\section*{Ring exchange when the repulsion reaches the neighbouring site}

\subsection*{The result and the assumption}

I take electrons on a large periodic square lattice of unit spacing, at one electron per site, with a real nearest-neighbour hopping amplitude $t$. With $e_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}$ and the excess occupation $q_i=n_i-1$, the Hamiltonian is $H=H_0+T$, where
\begin{equation}
H_0=U\sum_i n_{i\uparrow}n_{i\downarrow}+V\sum_{\langle ij\rangle}q_iq_j,
\qquad
T=-t\sum_{\langle ij\rangle}(e_{ij}+e_{ji}).
\end{equation}
Each bond is counted once. Spins are dimensionless. I write $s_{ij}=\mathbf S_i\cdot\mathbf S_j$, the singlet projector $p_{ij}=\frac14-s_{ij}$ and the spin exchange operator $X_{ij}=1-2p_{ij}$. The corners of a plaquette are numbered 1, 2, 3, 4 in order around it, and
\begin{equation}
C=s_{12}s_{34}+s_{14}s_{23}-s_{13}s_{24}.
\end{equation}

For $V=0$, the canonical transformation that makes the number of doubly occupied sites a conserved quantity gives, through order $t^4$ and up to a constant,
\begin{equation}\label{eq:spin}
H_{\rm s}=J\sum_{\rm 1st}s_{ij}+J'\sum_{\rm 2nd}s_{ij}+J''\sum_{\rm 3rd}s_{ij}+J_c\sum_{\rm plaq}C,
\end{equation}
\begin{equation}\label{eq:onsite}
J=\frac{4t^2}{U}-\frac{24t^4}{U^3},\qquad
J'=J''=\frac{4t^4}{U^3},\qquad
J_c=\frac{80t^4}{U^3}.
\end{equation}
Second neighbours lie across a plaquette diagonal, and third neighbours two steps apart along an axis.

The assumption I examine is $V=0$, that electrons on different sites do not repel. I replace it by $0\le V<U/4$. At half filling the $U$ term equals $\frac U2\sum_i q_i^2$, and $q_iq_j\ge-\frac12(q_i^2+q_j^2)$, so $H_0\ge(U/2-2V)\sum_iq_i^2$. The states with every site singly occupied therefore remain the ground states of $H_0$, with energy zero, and I treat $T$ as a perturbation about them.

\subsection*{Where it enters}

I call a doubly occupied site a doublon and an empty site a holon, and split $T=T_{-1}+T_0+T_1$ according to the change in doublon number. For $V=0$,
\begin{equation}\label{eq:ladder}
[H_0,T_m]=mU\,T_m .
\end{equation}
The generator $\Lambda=(T_1-T_{-1})/U$ then removes $T_{\pm1}$ from $e^{\Lambda}He^{-\Lambda}$ at first order, and each later step divides by an integer multiple of $U$. This is why all the fourth-order terms in \eqref{eq:onsite} share the denominator $U^3$.

For $V>0$ the energy depends on where the doublons and holons sit, and \eqref{eq:ladder} is lost. I therefore use the transformation in its resolvent form, which is Hermitian degenerate perturbation theory. Let $P$ project on the singly occupied states and let $G=(1-P)/H_0$. Each hop changes the electron number on one sublattice by one, so the odd orders vanish, and
\begin{equation}
\begin{aligned}
H^{(2)}&=-PTGTP,\\
H^{(4)}&=-PTGTGTGTP+\tfrac12\{PTG^2TP,\;PTGTP\}.
\end{aligned}
\end{equation}

One hop out of the singly occupied space makes a doublon next to a holon, with energy $\Delta=U-V$. This fixes the first and the last denominator of every term. Since $Pe_{ji}e_{ij}P=2p_{ij}$, I have $PT^2P=4t^2\sum_bp_b$, where $b$ runs over nearest-neighbour bonds. Hence
\begin{equation}\label{eq:orders}
H^{(2)}=-\frac{4t^2}{\Delta}\sum_bp_b,\qquad
H^{(4)}=-\frac1{\Delta^2}\sum_f\frac{W_f}{E_f}+\frac{16t^4}{\Delta^3}\Big(\sum_bp_b\Big)^2 .
\end{equation}
Here $f$ labels the charge patterns, other than the uniform one, that two hops can reach. The pattern has energy $E_f$ and weight $W_f=Y_f^\dagger Y_f$, where $Y_f$ is the part of $T^2P$ that ends in $f$. Such a pattern contains either one doublon--holon pair or two.

\subsection*{Middle states with one pair}

Two hops along a path $i$--$j$--$k$ leave a doublon on $i$ and a holon on $k$. These sites belong to the same sublattice, so $E_f=U$, with no $V$ in it. Reordering the fermion operators gives $e_{jk}e_{ij}P=-e_{ik}X_{jk}P$. With $[e_{ij},e_{jk}]=e_{ik}$, the two orders of the hops add to
\begin{equation}
(e_{ij}e_{jk}+e_{jk}e_{ij})P=e_{ik}(1-2X_{jk})P=-4\,e_{ik}\,s_{jk}P .
\end{equation}
Let $\mathbf L$ be the sum of the spins on the common neighbours of $i$ and $k$: one site for a straight path, two for a diagonal. Then $W_f=32t^4(\mathbf L\cdot\mathbf S_k)\,p_{ik}\,(\mathbf L\cdot\mathbf S_k)$. Interchanging doublon and holon gives the same weight, because $p_{ik}(\mathbf S_i+\mathbf S_k)=0$.

The spin-$\frac12$ algebra gives, for Cartesian components $\alpha,\beta,\gamma$,
\begin{equation}
4S_k^\alpha p_{ik}S_k^\beta=\delta^{\alpha\beta}\big(\tfrac14+s_{ik}\big)-S_i^\alpha S_k^\beta-S_i^\beta S_k^\alpha
+\tfrac{\mathrm i}{2}\epsilon^{\alpha\beta\gamma}(S_i^\gamma+S_k^\gamma).
\end{equation}
I contract this with $L^\alpha L^\beta$ and add the two orientations of the pair. Each path contributes
\begin{equation}
W_{\rm path}=t^4\big[8(p_{ij}+p_{jk})-4p_{ik}\big].
\end{equation}
The two routes across a diagonal also interfere. Summed over both diagonals of a plaquette, their cross terms are
\begin{equation}\label{eq:cross}
W_{\rm cross}=t^4\big[8(s_{13}+s_{24})-64\,C\big].
\end{equation}

\subsection*{Middle states with two pairs}

Now the hops occur on two bonds $b,b'$ with no common site. They can come in either order, so a pattern reached from a single pair of bonds has $W_f=16t^4p_bp_{b'}$. There are four orientations of the two pairs. The squared sum in \eqref{eq:orders} supplies a further $32t^4p_bp_{b'}/\Delta^3$. I sort the cases by the number of nearest-neighbour links that join $b$ to $b'$.

With no link, $E_f=2\Delta$ for all four orientations, and the two contributions cancel.

With one link, two orientations have $E_f=2\Delta+V$ and two have $E_f=2\Delta-V$. What remains is $-t^4g_3\,p_bp_{b'}/\Delta^2$, where
\begin{equation}
g_3=\frac{32}{2\Delta+V}+\frac{32}{2\Delta-V}-\frac{32}{\Delta}
=\frac{32V^2}{\Delta(4\Delta^2-V^2)} .
\end{equation}

With two links, the bonds are opposite edges of a plaquette. Two orientations put the doublons side by side and have $E_f=2U$. The other two make the charges alternate around the plaquette and have $E_f=2U-4V$. An alternating pattern is reached from both pairs of opposite edges, so I add the amplitudes. For doublons on 1 and 3, the relation $e_{14}e_{32}P=-e_{12}e_{34}X_{24}P$ gives
\begin{equation}
Y_f=4t^2e_{12}e_{34}\,p_{24}P,\qquad
W_f=64t^4p_{24}p_{12}p_{34}p_{24}=16t^4p_{13}p_{24}.
\end{equation}
Doublons on 2 and 4 give the same weight.

The rest of the squared sum follows from $p_b^2=p_b$ and $\{p_{ij},p_{jk}\}=\frac12(p_{ij}+p_{jk}-p_{ik})$. Counting each path once, irrespective of direction, I collect
\begin{equation}\label{eq:H4}
\begin{aligned}
\frac{\Delta^2}{t^4}H^{(4)}={}&\frac{16}{\Delta}\sum_bp_b
+\sum_{\rm paths}\Big[\Big(\frac8\Delta-\frac8U\Big)(p_{ij}+p_{jk})-\Big(\frac8\Delta-\frac4U\Big)p_{ik}\Big]\\
&+\sum_{\rm plaq}\Big[\frac{64C-8(s_{13}+s_{24})}{U}+g_1(p_{12}p_{34}+p_{14}p_{23})-g_2\,p_{13}p_{24}\Big]\\
&-g_3\sum_{\text{one link}}p_bp_{b'},
\end{aligned}
\end{equation}
with
\begin{equation}
g_1=\frac{32}{\Delta}-\frac{16}{U},\qquad g_2=\frac{16}{U-2V}.
\end{equation}

To check \eqref{eq:H4}, I diagonalise $H$ for four electrons on four sites at the test values $V/U=0.2$ and $t/U=0.0025$, and subtract the second-order energy from the lowest level. In units of $t^4/U^3$, the remainder on an isolated plaquette is 243.70, against 243.75 from \eqref{eq:H4} restricted to that cluster. On an open chain, which contains the one-link term, it is 80.706 against 80.713.

\subsection*{The first correction}

I put $v=V/U$ and keep first order in $v$. Then $g_3$ drops out, and $g_1$ and $g_2$ both become $g=16(1+2v)/U$. The four-spin terms therefore combine through
\begin{equation}
p_{12}p_{34}+p_{14}p_{23}-p_{13}p_{24}
=\tfrac1{16}-\tfrac14(s_{12}+s_{23}+s_{34}+s_{14})+\tfrac14(s_{13}+s_{24})+C,
\end{equation}
and the form \eqref{eq:spin} survives at this order.

A bond belongs to six paths and two plaquettes. A diagonal joins the ends of two paths and lies in one plaquette, and a third-neighbour pair joins the ends of one path. With these counts,
\begin{equation}
\begin{aligned}
J&=\frac{4t^2}{\Delta}-\frac{t^4}{\Delta^2}\Big(\frac{64}{\Delta}-\frac{48}{U}+\frac g2\Big),
&J''&=\frac{t^4}{\Delta^2}\Big(\frac8\Delta-\frac4U\Big),\\
J'&=2J''+\frac{t^4}{\Delta^2}\Big(\frac g4-\frac8U\Big),
&J_c&=\frac{t^4}{\Delta^2}\Big(\frac{64}{U}+g\Big).
\end{aligned}
\end{equation}
Expanding the remaining denominators gives
\begin{equation}\label{eq:first}
\begin{aligned}
J&=4(1+v)\frac{t^2}{U}-(24+128v)\frac{t^4}{U^3},
&J''&=(4+16v)\frac{t^4}{U^3},\\
J'&=(4+32v)\frac{t^4}{U^3},
&J_c&=(80+192v)\frac{t^4}{U^3}.
\end{aligned}
\end{equation}
At $v=0$ I recover \eqref{eq:onsite}. For $v>0$ the second- and third-neighbour couplings differ by $16vt^4/U^3$, so no readjustment of $t$ and $U$ in \eqref{eq:onsite} reproduces \eqref{eq:first}.

\subsection*{Zone-boundary magnons}

I expand about the N\'eel state in Holstein--Primakoff bosons and keep the quadratic terms. The N\'eel value $\bar s_{ij}$ is $-\frac14$ between the sublattices and $+\frac14$ within one. Since $s_{ij}-\bar s_{ij}$ starts at quadratic order, a product on four distinct sites reduces, up to a constant, as
\begin{equation}\label{eq:reduce}
s_{ij}s_{kl}\to\bar s_{ij}s_{kl}+\bar s_{kl}s_{ij}.
\end{equation}
The ring term thus turns $J$ into $\tilde J=J-J_c/2$ and $J'$ into $\tilde J'=J'-J_c/4$. A Bogoliubov transformation gives the magnon energy $\varepsilon_{\mathbf k}=\sqrt{A_{\mathbf k}^2-B_{\mathbf k}^2}$, with
\begin{equation}
\begin{aligned}
A_{\mathbf k}&=2\tilde J-2\tilde J'(1-\cos k_x\cos k_y)-J''(2-\cos2k_x-\cos2k_y),\\
B_{\mathbf k}&=\tilde J(\cos k_x+\cos k_y).
\end{aligned}
\end{equation}
Because $2-\cos2k_x-\cos2k_y\le4(2-|\cos k_x+\cos k_y|)$, the conditions $\tilde J\ge4J''\ge0$ and $\tilde J'\le0$ ensure $A_{\mathbf k}\ge|B_{\mathbf k}|$, which is the harmonic stability of the N\'eel state.

On the magnetic zone boundary $k_x+k_y=\pi$, the coefficient $B_{\mathbf k}$ vanishes and
\begin{equation}
\varepsilon_{\mathbf k}=2\tilde J-2\tilde J'-4J''+D\cos^2k_x,\qquad D=4J''-2\tilde J'.
\end{equation}
So $D$ is the splitting $\varepsilon(\pi,0)-\varepsilon(\frac\pi2,\frac\pi2)$. Inserting \eqref{eq:first}, I find
\begin{equation}\label{eq:energies}
\begin{aligned}
\varepsilon(\pi,0)&=8(1+v)\frac{t^2}{U}-(64+384v)\frac{t^4}{U^3},\\
\varepsilon(\tfrac\pi2,\tfrac\pi2)&=8(1+v)\frac{t^2}{U}-(112+480v)\frac{t^4}{U^3},\\
D&=48(1+2v)\frac{t^4}{U^3}.
\end{aligned}
\end{equation}

I can also obtain $D$ from \eqref{eq:H4} without expanding in $v$. The N\'eel value of $p_{ij}$ is $\frac12$ on a bond and zero on a diagonal. Under \eqref{eq:reduce}, the $g_2$ term therefore disappears, and the $g_1$ and $g_3$ terms go into $\tilde J$, which is absent from $D$. The path terms give $2J''$ to $\tilde J'$ and so cancel in $D$. This leaves the interference term \eqref{eq:cross}, for which
\begin{equation}\label{eq:D}
\tilde J'-2J''=-\frac{(8+16)\,t^4}{\Delta^2U},\qquad
D=\frac{48\,t^4}{U(U-V)^2}.
\end{equation}
The three denominators are those of a pair that is created on a bond, separated to a diagonal and brought back to a bond. Replacing $U$ by $U-V$ throughout \eqref{eq:onsite} would get the middle one wrong and give a relative correction $3v$ in place of $2v$. With $D_0=48t^4/U^3$, the part of \eqref{eq:D} omitted from \eqref{eq:energies} is $D_0v^2(3-2v)/(1-v)^2$.

\subsection*{Size of the correction}

For the setting of the zone-boundary magnons of La$_2$CuO$_4$, I use a model lattice with the assumed values $t=0.3$~eV, $U=2.2$~eV and $V=0.2$~eV, so that $v=0.0909$. The numbers below belong to this model and are not data for the material. The table lists \eqref{eq:first} and \eqref{eq:energies} in meV, and both sets of couplings satisfy the stability conditions.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $V=0$ & first-order shift & sum\\
\hline
$J$ & 145.4 & 6.0 & 151.4\\
$J'$ & 3.04 & 2.21 & 5.26\\
$J''$ & 3.04 & 1.11 & 4.15\\
$J_c$ & 60.9 & 13.3 & 74.1\\
$\varepsilon(\pi,0)$ & 278.6 & 3.2 & 281.8\\
$\varepsilon(\frac\pi2,\frac\pi2)$ & 242.1 & -3.4 & 238.6\\
$D$ & 36.5 & 6.6 & 43.2\\
\hline
\end{tabular}
\end{center}

The ring exchange grows by 22\%, while $J$ grows by 4.1\%. In the magnon energies, the term $8vt^2/U$ raises both points by 29.8 meV. The fourth-order terms lower $(\pi,0)$ by 26.6 meV and $(\frac\pi2,\frac\pi2)$ by 33.2 meV. By \eqref{eq:energies}, which keeps terms through $t^4$ and to first order in $v$, the net shifts have opposite signs when $1/60<t^2/U^2<1/48$, and the model's value 0.0186 lies in this interval. Each of these first-order shifts is a near cancellation between two successive orders in $t$.

The splitting has no $t^2$ term and involves no such cancellation. Its first-order correction is 6.64 meV, or 18\% of $D_0$, and scales as 3.32 meV for each 0.1 eV of $V$. The unexpanded form \eqref{eq:D} gives $D=44.2$ meV. The higher powers of $v$ therefore add 1.03 meV, less than a fifth of the first correction. These values rest on half filling, real nearest-neighbour hopping, a repulsion that ends at the nearest neighbour with $V<U/4$, truncation at order $t^4$, and harmonic spin waves about the N\'eel state.

The plot below shows the splitting $D$ over the range $0\le V<U/4$, at fixed $t=0.3$ eV and $U=2.2$ eV. The first-order line stays close to the unexpanded form \eqref{eq:D} up to the model value $V=0.2$ eV and then falls increasingly short, reaching 54.8 meV against 64.9 meV as $V\to U/4$. Replacing $U$ by $U-V$ in the $V=0$ result gives $48t^4/(U-V)^3$, which overestimates the splitting for every $V>0$.

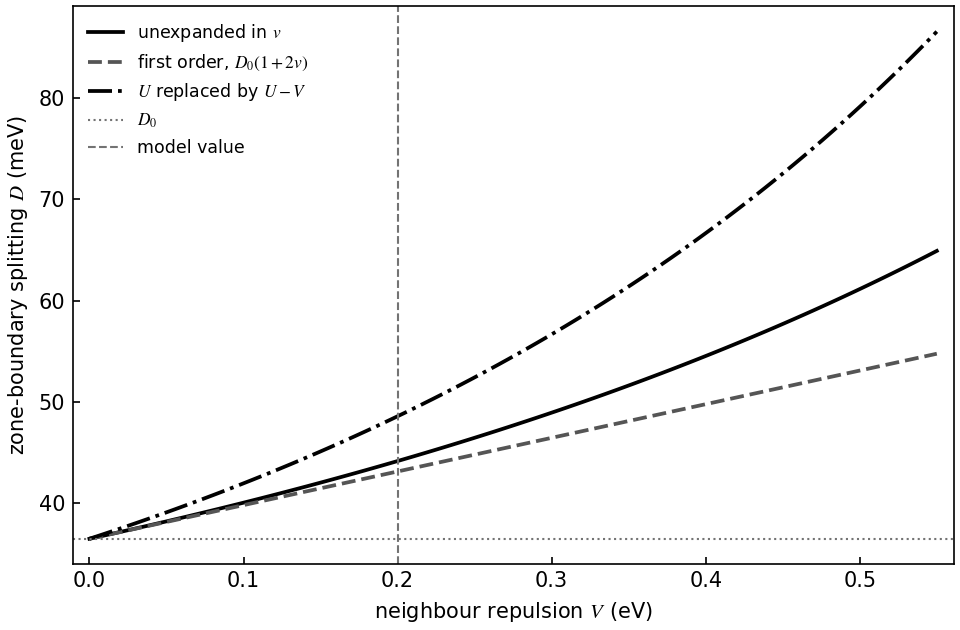

